\section*{At which pressure does my chlorine etch of GaN run fastest?}

I am modelling the etching of a GaN film in a Cl$_2$/Ar plasma. The gas mixture, the powers and the wafer temperature are fixed, and the pressure $p$ is the one variable. If ions were unlimited, the supply of chlorine would set the rate $R_n$, which rises with pressure. If chlorine were unlimited, the ions would set the rate $R_i$, which falls with pressure. I take
\begin{equation}
R_n = a\left(\frac{p}{p_0}\right)^{s},\qquad
R_i = b\left(\frac{p}{p_0}\right)^{-q},\qquad
\frac{1}{R}=\frac{1}{R_n}+\frac{1}{R_i},
\label{model}
\end{equation}
with $a,b,s,q>0$ and the reference pressure $p_0=$ 1~Pa. My parameters are all assumed: $a=$ 4~nm/s, $b=$ 12~nm/s, $s=$ 1 and $q=$ 0.5. The film is 500~nm thick. Does $R$ peak where the two curves cross?

\section*{Answer}

No. For $s\neq q$ the peak lies where $R_i/R_n=q/s$. With your parameters that is at 3.30~Pa, while the curves cross at 2.08~Pa. These numbers belong to your model, since they rest on its assumed parameters.

\subsection*{What the rate law says}

Let $\theta$ be the fraction of surface sites that carry chlorine. Chlorine is taken up on the bare fraction $1-\theta$, and ions remove material from the fraction $\theta$. With both steps expressed as film thickness per time, the steady state is
\begin{equation}
R = R_n(1-\theta) = R_i\,\theta .
\label{balance}
\end{equation}
The second equality gives the coverage, and the coverage gives the rate:
\begin{equation}
\theta=\frac{R_n}{R_n+R_i},\qquad
R=\frac{R_nR_i}{R_n+R_i}.
\label{rate}
\end{equation}
This is the reciprocal sum in (\ref{model}).

\subsection*{Wrong attempt: the peak placed at equal rates}

The following argument is wrong, and so is its answer.

For two positive numbers, $(R_n+R_i)^2-4R_nR_i=(R_n-R_i)^2\ge 0$. Hence $R_n+R_i\ge 2\sqrt{R_nR_i}$, and (\ref{rate}) gives
\begin{equation}
R\le \frac{1}{2}\sqrt{R_nR_i},
\label{bound}
\end{equation}
with equality when $R_n=R_i$. ``The rate reaches its bound at $R_n=R_i$, so it is greatest there.'' Setting $a(p/p_0)^s=b(p/p_0)^{-q}$ then yields
\begin{equation}
p_\times=p_0\left(\frac{b}{a}\right)^{1/(s+q)} ,
\qquad R_\times=\frac{1}{2}R_n(p_\times).
\label{cross}
\end{equation}
The attempt reports a peak at 2.08~Pa with a rate of 4.16~nm/s.

\subsection*{The symptom}

At a smooth maximum the slope of $R$ is zero. Differentiating the reciprocal sum in (\ref{model}) gives
\begin{equation}
\frac{d\ln R}{d\ln p}
=R\left(\frac{s}{R_n}-\frac{q}{R_i}\right)
=\frac{sR_i-qR_n}{R_n+R_i}
=s(1-\theta)-q\theta .
\label{slope}
\end{equation}
At the crossing $\theta=1/2$, so the slope is $(s-q)/2$. For your exponents this is 0.250, not zero.

A trial pressure shows the same thing. Multiply $p_\times$ by 1.1, and the rate rises from 4.160 to 4.250~nm/s. A point with a faster neighbour is not the maximum.

\subsection*{The faulty line}

Inequality (\ref{bound}) is correct. The faulty line is the sentence in quotation marks after it. Reaching a bound proves a maximum if the bound is constant, but here
\begin{equation}
\frac{1}{2}\sqrt{R_nR_i}
=\frac{1}{2}\sqrt{ab}\left(\frac{p}{p_0}\right)^{(s-q)/2},
\end{equation}
which depends on pressure unless $s=q$. For $s>q$ the bound rises with pressure. Just above the crossing, $R$ drops below its bound and still increases, because the bound itself moves up. For $s=q$ the bound is constant, and the crossing is then the peak.

The rate $R$ touches its bound at the crossing and keeps rising beyond it, up to a peak at higher pressure. Both curves are plotted against pressure with your parameters held at $a=$ 4~nm/s, $b=$ 12~nm/s, $s=$ 1 and $q=$ 0.5. The vertical lines mark the crossing at 2.08~Pa and the peak at 3.30~Pa.

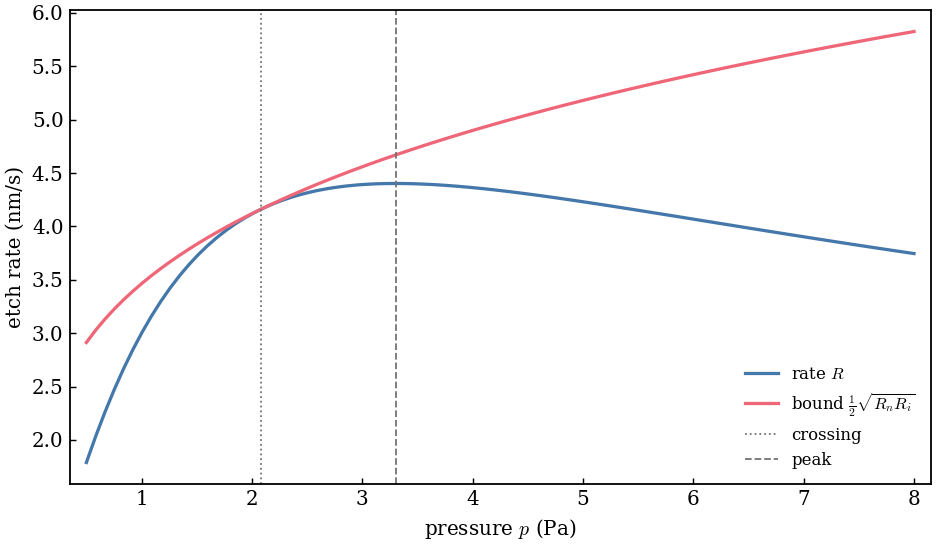

\subsection*{Mended derivation}

Put $x=p/p_0$ and minimise the reciprocal rate:
\begin{equation}
\frac{1}{R}=\frac{x^{-s}}{a}+\frac{x^{q}}{b}.
\end{equation}
Its derivative can be factored as
\begin{equation}
\frac{d}{dx}\frac{1}{R}
=-\frac{s}{a}x^{-s-1}+\frac{q}{b}x^{q-1}
=\frac{q}{b}\,x^{-s-1}\left(x^{s+q}-\frac{s\,b}{q\,a}\right).
\label{factor}
\end{equation}
The factor before the bracket is positive. The bracket increases with $x$ and changes sign once, from negative to positive. Thus $1/R$ falls up to that point and rises after it, and $R$ has a single, global maximum at
\begin{equation}
p_*=p_0\left(\frac{s\,b}{q\,a}\right)^{1/(s+q)} .
\label{peak}
\end{equation}
The ratio of the two limiting rates there is
\begin{equation}
\frac{R_i}{R_n}=\frac{b}{a}\,x_*^{-(s+q)}=\frac{q}{s},
\qquad x_*=\frac{p_*}{p_0}.
\end{equation}
Inserting this ratio into (\ref{rate}) gives the coverage and the greatest rate:
\begin{equation}
\theta_*=\frac{s}{s+q},\qquad
R_*=\frac{q}{s+q}\,R_n(p_*)=\frac{s}{s+q}\,R_i(p_*).
\label{top}
\end{equation}
With this coverage the slope (\ref{slope}) becomes $sq/(s+q)-qs/(s+q)=0$, as it must.

The steeper law has the larger limiting rate at the peak. In your model $s>q$, so $R_n$ exceeds $R_i$ there, and the peak lies on the ion-limited side of the crossing.

\subsection*{Size of the error}

Your parameters give these values:

\begin{center}
\begin{tabular}{lccccc}
Point & $p$ (Pa) & $R_n$ (nm/s) & $R_i$ (nm/s) & $\theta$ & $R$ (nm/s)\\
\hline
Crossing & 2.08 & 8.32 & 8.32 & 0.500 & 4.16\\
Peak & 3.30 & 13.2 & 6.60 & 0.667 & 4.40
\end{tabular}
\end{center}

The relative errors do not need $a$ or $b$. Dividing (\ref{cross}) by (\ref{peak}) gives
\begin{equation}
\frac{p_\times}{p_*}=\left(\frac{q}{s}\right)^{1/(s+q)} .
\end{equation}
For the rates, let $R_c$ be the common value of $R_n$ and $R_i$ at the crossing, and let $u=p/p_\times$. Then $R_n=R_cu^s$ and $R_i=R_cu^{-q}$, so
\begin{equation}
R=\frac{R_c}{u^{-s}+u^{q}} .
\end{equation}
The crossing has $u=1$ and $R_\times=R_c/2$. The peak has $u_*^{s+q}=s/q$, hence $u_*^{-s}+u_*^q=u_*^{-s}(s+q)/q$. The ratio of the two rates is therefore
\begin{equation}
\frac{R_\times}{R_*}
=\frac{s+q}{2q}\left(\frac{q}{s}\right)^{s/(s+q)} .
\label{loss}
\end{equation}

For your exponents, the wrong pressure is 37.0 per cent below the right one, and the rate obtained there is 5.51 per cent below the greatest rate. Etching through the film at constant rate takes 120.2~s at the crossing and 113.6~s at the peak, a difference of 6.6~s.

So set the pressure by $R_i/R_n=q/s$: in your model, 3.30~Pa, where the film etches at 4.40~nm/s.